# Size, shape and crossovers of the Bergman–Milton lens for a two-phase film

Dear colleague,

The volume fraction of your roughness layer does not fix its permittivity. In the quasistatic limit it confines the value along a principal axis to a lens in the complex plane. Below I derive that lens, reduce it to one length and two angles, and follow these through the limits of each parameter.

## Premises, scales and model values

I use relative permittivities and the time factor $e^{-i\omega t}$, so a passive phase has $\operatorname{Im}\varepsilon\ge 0$. Phase 1, the semiconductor, fills the fraction $f$. Phase 2, the oxide, fills $1-f$, with $0<f<1$. Both phases are linear, local and isotropic. The layer is statistically uniform and contains many grains across its thickness. The mean field points along a principal axis. I write

$$r=\frac{\varepsilon_1}{\varepsilon_2}=q\,e^{i\varphi},\qquad 0<\varphi<\pi ,$$

which labels as phase 1 the one with the larger argument.

For the numbers I take a model semiconductor–oxide roughness layer at a vacuum wavelength $\lambda=$ 350 nm. The semiconductor has the assumed index $n_1+ik_1$ with $n_1=$ 5.5 and $k_1=$ 3; the oxide has the assumed permittivity $\varepsilon_2=$ 2.2. Then $\varepsilon_1=(n_1+ik_1)^2=$ 21.2 $+$ 33$\,i$, so $q=$ 17.8 and $\varphi=$ 57.2°. All numbers below belong to this model.

**Dimensional analysis.** Let $\ell$ be the grain size. The wave number in phase $j$ has modulus $2\pi\sqrt{|\varepsilon_j|}/\lambda$, and the quasistatic limit sends its product with $\ell$ to zero in both phases. In the model, phase 1 has the larger wave number, and the length to compare with $\ell$ is

$$\ell_*=\frac{\lambda}{2\pi\sqrt{|\varepsilon_1|}},$$

which is 8.89 nm. The premise is $\ell/\ell_*\to0$.

In that limit the potential obeys $\nabla\cdot(\varepsilon\nabla V)=0$. Stretching all coordinates leaves this equation unchanged, so $\ell$ drops out. Multiplying both permittivities by a constant multiplies the effective one by the same constant. Hence $\varepsilon/\varepsilon_2$ depends on $f$, $q$, $\varphi$ and the dimensionless geometry. The lens covers all geometries, so three real numbers remain.

## Why the region is a lens

Put $s=1/(1-r)$. The Bergman–Milton spectral representation states, under the premises above,

$$\frac{\varepsilon}{\varepsilon_2}=1-\int_0^1\frac{d\mu(z)}{s-z},$$

where the non-negative measure $\mu$ depends on geometry alone. Two facts constrain it:

- For $r\to1$ the field is uniform to leading order, so $\varepsilon\to f\varepsilon_1+(1-f)\varepsilon_2$ to first order in $r-1$. This gives $\int d\mu=f$.
- For $r\to0^+$ the electrostatic energy stays non-negative, so $\int d\mu/(1-z)\le1$.

Define $d\nu=d\mu/(1-z)$ and place the missing weight at $z=1$. Then $\nu$ is a probability measure on $[0,1]$ with mean $\int z\,d\nu=1-f$, and

$$\varepsilon=\int_0^1 \frac{d\nu(z)}{(1-z)/\varepsilon_1+z/\varepsilon_2}.$$

This is a parallel assembly of columns, each a series stack with its own oxide fraction $z$. Such hierarchical laminates, with stack layers much thinner than the columns are wide, therefore realise every allowed $\nu$.

Now measure the distance from each pure phase:

$$u=1-\frac{\varepsilon}{\varepsilon_2}=\int\frac{1-z}{s-z}\,d\nu,\qquad v=1-\frac{\varepsilon}{\varepsilon_1}=\int\frac{z}{z-s}\,d\nu .$$

Here $\operatorname{Im}s=q\sin\varphi/|1-r|^2>0$. The Cauchy–Schwarz inequality gives

$$|u|^2\le\int(1-z)\,d\nu\int\frac{1-z}{|s-z|^2}\,d\nu=-\frac{f}{\operatorname{Im}s}\operatorname{Im}u ,$$

and in the same way

$$|v|^2\le\frac{1-f}{\operatorname{Im}s}\operatorname{Im}v .$$

Each inequality describes a closed disc. The first disc has $u=0$, that is $\varepsilon_2$, on its rim; the second has $v=0$, that is $\varepsilon_1$, on its rim.

Equality in the first holds when $\nu$ has one atom at $t<1$ and the rest of its weight at $z=1$. The mean then requires $0\le t\le1-f$, and

$$\text{arc A:}\quad \varepsilon=\varepsilon_2\left(1-\frac{f}{s-t}\right),\qquad 0\le t\le 1-f .$$

Equality in the second holds with one atom at $t>0$ and the rest at $z=0$:

$$\text{arc B:}\quad \varepsilon=\varepsilon_1\left(1-\frac{1-f}{t-s}\right),\qquad 1-f\le t\le1 .$$

Both arcs join the parallel and series averages

$$\varepsilon_p=f\varepsilon_1+(1-f)\varepsilon_2,\qquad \varepsilon_s=\left(\frac{f}{\varepsilon_1}+\frac{1-f}{\varepsilon_2}\right)^{-1}.$$

Extending $t$ to infinity carries arc A to $\varepsilon_2$ and arc B to $\varepsilon_1$. All arc points are allowed values, so they lie in both discs and bound their intersection. Mixtures of allowed measures are allowed, so the set of values is convex and fills the lens between the arcs.

## One length and two angles

Let $D=f\varepsilon_2+(1-f)\varepsilon_1$. Subtracting the averages gives the chord

$$\varepsilon_p-\varepsilon_s=\frac{f(1-f)(\varepsilon_1-\varepsilon_2)^2}{D},\qquad L=|\varepsilon_p-\varepsilon_s| .$$

Seen from the pure phases, the ends of the chord satisfy

$$\frac{\varepsilon_p-\varepsilon_2}{\varepsilon_s-\varepsilon_2}=\frac{D}{\varepsilon_2},\qquad \frac{\varepsilon_p-\varepsilon_1}{\varepsilon_s-\varepsilon_1}=\frac{D}{\varepsilon_1}.$$

So $\varepsilon_2$ sees the chord under the angle $\alpha_2=\arg(D/\varepsilon_2)$, and $\varepsilon_1$ sees it under $\alpha_1=\arg(\varepsilon_1/D)$, from the other side. By the tangent–chord theorem, arc A leaves the chord at the angle $\alpha_2$ and arc B at $\alpha_1$, on opposite sides. Therefore

$$\alpha_1+\alpha_2=\varphi .$$

**The corner angle of the lens equals the phase difference of the two permittivities, at every volume fraction.**

An arc that leaves a chord of length $L$ at angle $\alpha$ rises to $(L/2)\tan(\alpha/2)$. The width of the lens along the perpendicular bisector of its chord is thus

$$w=aL,\qquad a=\tfrac12\left(\tan\frac{\alpha_1}{2}+\tan\frac{\alpha_2}{2}\right).$$

The split of $\varphi$ depends on $f$ and $q$ through one combination:

$$x=\frac{f}{(1-f)\,q},\qquad \alpha_1=-\arg\left(1+x\,e^{-i\varphi}\right).$$

Hence $L$ sets the size, while $x$ and $\varphi$ set the shape. Since the tangent is convex on the angles involved,

$$\tan\frac{\varphi}{4}\le a<\tfrac12\tan\frac{\varphi}{2}.$$

In the model $a$ lies between 0.255 and 0.273 whatever $f$ is.

## Volume fraction: the two dilute ends

The chord can be written in two equivalent ways:

$$\frac{\varepsilon_p-\varepsilon_s}{\varepsilon_2}=\frac{f(r-1)^2/r}{1+x\,e^{-i\varphi}}=\frac{(1-f)(r-1)^2}{1+x^{-1}e^{i\varphi}} .$$

**Little semiconductor, $x\ll1$.** The chord is $f(r-1)^2/r$, with relative correction $-x\,e^{-i\varphi}$. Arc B flattens, because $\alpha_1\simeq x\sin\varphi$. Expanding $a$ to first order in $\alpha_1$ gives

$$a\simeq\tfrac12\tan\frac{\varphi}{2}\left(1-x\sin^2\frac{\varphi}{2}\right).$$

**Little oxide, $x\gg1$.** The chord is $(1-f)(r-1)^2$, with relative correction $-x^{-1}e^{i\varphi}$. Arc A flattens, and $a$ follows the same law with $x$ replaced by $1/x$.

**Crossover.** The two regimes meet at $x=1$, that is at

$$f_*=\frac{q}{1+q}.$$

There $\alpha_1=\alpha_2=\varphi/2$: the lens is symmetric and $a$ takes its smallest value. The model has $f_*=$ 0.947. High contrast thus moves the crossover towards the semiconductor-rich end.

How far does each dilute law describe the chord as the layer fills with semiconductor? The figure shows $L$ and the two leading laws against $x$, with the model values $\varepsilon_2=$ 2.2, $q=$ 17.8 and $\varphi=$ 57.2° held fixed. The chord follows one law at each end and passes below both where they cross at $x=1$; there their common value exceeds $L$ by a factor of 1.76.

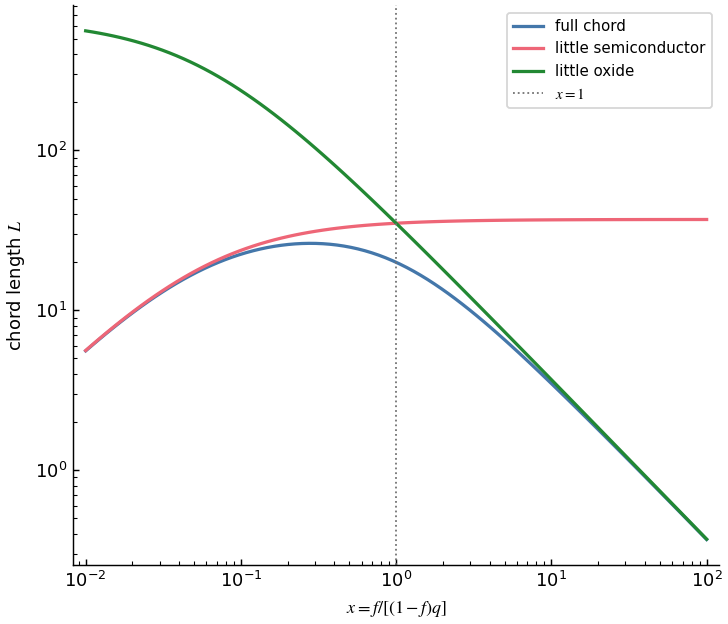

**Longest chord.** With $y=f/(1-f)$ the chord is proportional to $y/[(1+y)|y+r|]$. Setting its derivative to zero gives

$$y^3+q\cos\varphi\,(y^2-y)-q^2=0 .$$

For $\cos\varphi>0$, as in the model, Descartes' rule gives one positive root. The chord vanishes at both ends of the range of $f$, so this root is its maximum. For $q>1$ the cubic is negative at $y=1$ and positive at $y=q$, so the maximum lies between $f=1/2$ and $f_*$. For $q\to\infty$ at fixed $\varphi$,

$$y\simeq\sqrt{\frac{q}{\cos\varphi}}+\frac12\left(1-\frac1{\cos^2\varphi}\right).$$

The model's maximum is $L=$ 26.2 at $f=$ 0.833; the two-term formula puts it at $f=$ 0.819.

## Contrast: weak, strong and inverted

**Weak contrast.** Put $\delta=r-1$ with $|\delta|\ll1$ at fixed $f$. Then

$$\frac{\varepsilon_p-\varepsilon_s}{\varepsilon_2}\simeq f(1-f)\,\delta^2\,[1-(1-f)\delta] .$$

With $\varphi\simeq\operatorname{Im}\delta$ the width becomes

$$w\simeq\tfrac14 f(1-f)\,|\varepsilon_2|\,|\delta|^2\operatorname{Im}\delta .$$

The shift from $\varepsilon_2$ is of first order in contrast, the length of the lens of second order and its width of third. The correction to the chord reaches the leading term at $|\delta|=1/(1-f)$.

**Strong contrast, $q\to\infty$ at fixed $f$ and $\varphi$.** The parallel average grows with $r$, while the series average tends to $\varepsilon_2/(1-f)$:

$$\frac{\varepsilon_p-\varepsilon_s}{\varepsilon_2}= f r-\frac{f(2-f)}{1-f}+O(1/r).$$

The two terms are equal in size at $q=(2-f)/(1-f)$. For $f=1/2$ the model's $q$ lies above that crossover.

**Inverted contrast, $q\to0$ at fixed $f$ and $\varphi$.** The series average collapses to zero:

$$\frac{\varepsilon_p-\varepsilon_s}{\varepsilon_2}=(1-f)-\frac{1-f^2}{f}\,r+O(r^2),$$

with equal terms at $q=f/(1+f)$.

## Phase difference: from a segment to a resonance

**Small $\varphi$.** The bounds on $a$ expand to $\varphi/4+\varphi^3/192$ and $\varphi/4+\varphi^3/48$. So $w\simeq L\varphi/4$, with a relative correction between $\varphi^2/48$ and $\varphi^2/12$ at leading order. As $\varphi\to0$ the lens closes onto the segment between the two averages. For $q\ne1$ the chord itself changes in second order:

$$L\simeq L_0\left[1+q\varphi^2\left(\frac1{(q-1)^2}+\frac{f(1-f)}{2\,(f+(1-f)q)^2}\right)\right],$$

where $L_0$ is its value at $\varphi=0$. The first term in the bracket marks a crossover at $\varphi=|q-1|/\sqrt q$. Below it the moduli set the contrast; above it the phase does.

**$\varphi$ near $\pi$.** This is the regime of a metal-like phase 1 with small loss. Put $\eta=\pi-\varphi\ll1$. Then $D$ is proportional to $1-x\,e^{i\eta}$, whose squared modulus is $(1-x)^2+x\eta^2$ to leading order. Two cases follow.

- On resonance, $x=1$, the chord diverges:

$$L\simeq|\varepsilon_2|\,\frac{1+q}{\eta}\left[1+\eta^2\left(\frac1{24}-\frac{q}{(1+q)^2}\right)\right].$$

  Here $a=\tan(\varphi/4)\to1$, and the lens becomes a full disc.
- Off resonance, at fixed $x<1$, the chord stays finite while $a\simeq(1-x)/\eta$ diverges. For $x>1$ replace $x$ by $1/x$.

The crossover between the cases lies at $|1-x|=\sqrt{x}\,\eta$.

## Numbers for the model layer

The column "dilute law" gives $f|\varepsilon_1-\varepsilon_2|^2/|\varepsilon_1|$ in the first two rows, which lie below $f_*$. In the last row, above $f_*$, it gives $(1-f)|\varepsilon_1-\varepsilon_2|^2/|\varepsilon_2|$.

| $f$ | $x$ | chord $L$ | dilute law | width $w$ | $a=w/L$ |
|---|---|---|---|---|---|
| 0.05 | 0.00295 | 1.85 | 1.85 | 0.503 | 0.273 |
| 0.5 | 0.0561 | 17.9 | 18.5 | 4.83 | 0.270 |
| 0.99 | 5.55 | 5.96 | 6.60 | 1.57 | 0.264 |

At $f=1/2$ the corners are

- $\varepsilon_p=$ 11.7 $+$ 16.5$\,i$,
- $\varepsilon_s=$ 4.26 $+$ 0.195$\,i$.

The angles there are $\alpha_1=$ 2.62° and $\alpha_2=$ 54.6°. Both are below 90°, so the lens fits inside the disc that has the chord as diameter. Two microstructures with this $f$ can therefore differ by at most $L$ in permittivity, and the two laminates at the corners do differ by $L$.

Two further geometries show where values fall inside this range:

- **Maxwell Garnett.** The formula for semiconductor spheres in oxide is arc A at $t=(1-f)/3$, so it lies on the rim of the lens for every $f$. At $f=1/2$ it gives 7.48 $+$ 1.35$\,i$.
- **Evenly spread columns.** If $\nu$ is uniform on $[0,1]$, then $f=1/2$ and

$$\varepsilon=\frac{\varepsilon_1\varepsilon_2\ln(\varepsilon_1/\varepsilon_2)}{\varepsilon_1-\varepsilon_2},$$

  which is 6.63 $+$ 1.94$\,i$ and lies strictly inside.

## Using the lens on a fitted value

Given a fitted $\varepsilon$ and a known $f$, form $u=1-\varepsilon/\varepsilon_2$ and $v=1-\varepsilon/\varepsilon_1$, and test

$$|u|^2+\frac{f}{\operatorname{Im}s}\operatorname{Im}u\le0,\qquad |v|^2-\frac{1-f}{\operatorname{Im}s}\operatorname{Im}v\le0,$$

with $\operatorname{Im}s=$ 0.0500 for the model. If either fails, the fitted value, the fraction, a phase permittivity or one of the premises is wrong. If both hold, some laminate with that $f$ reproduces your value, so this one number cannot exclude the premises.

An error $\delta f$ in the fraction moves the parallel corner by $|\varepsilon_1-\varepsilon_2|\,|\delta f|$. That equals the full chord when

$$|\delta f|=\frac{L}{|\varepsilon_1-\varepsilon_2|}=\frac{f(1-f)\,|\varepsilon_1-\varepsilon_2|}{|D|},$$

which is 0.471 for the model at $f=1/2$. Below this value the displacement of the parallel corner is smaller than the spread between microstructures; above it, the displacement is larger.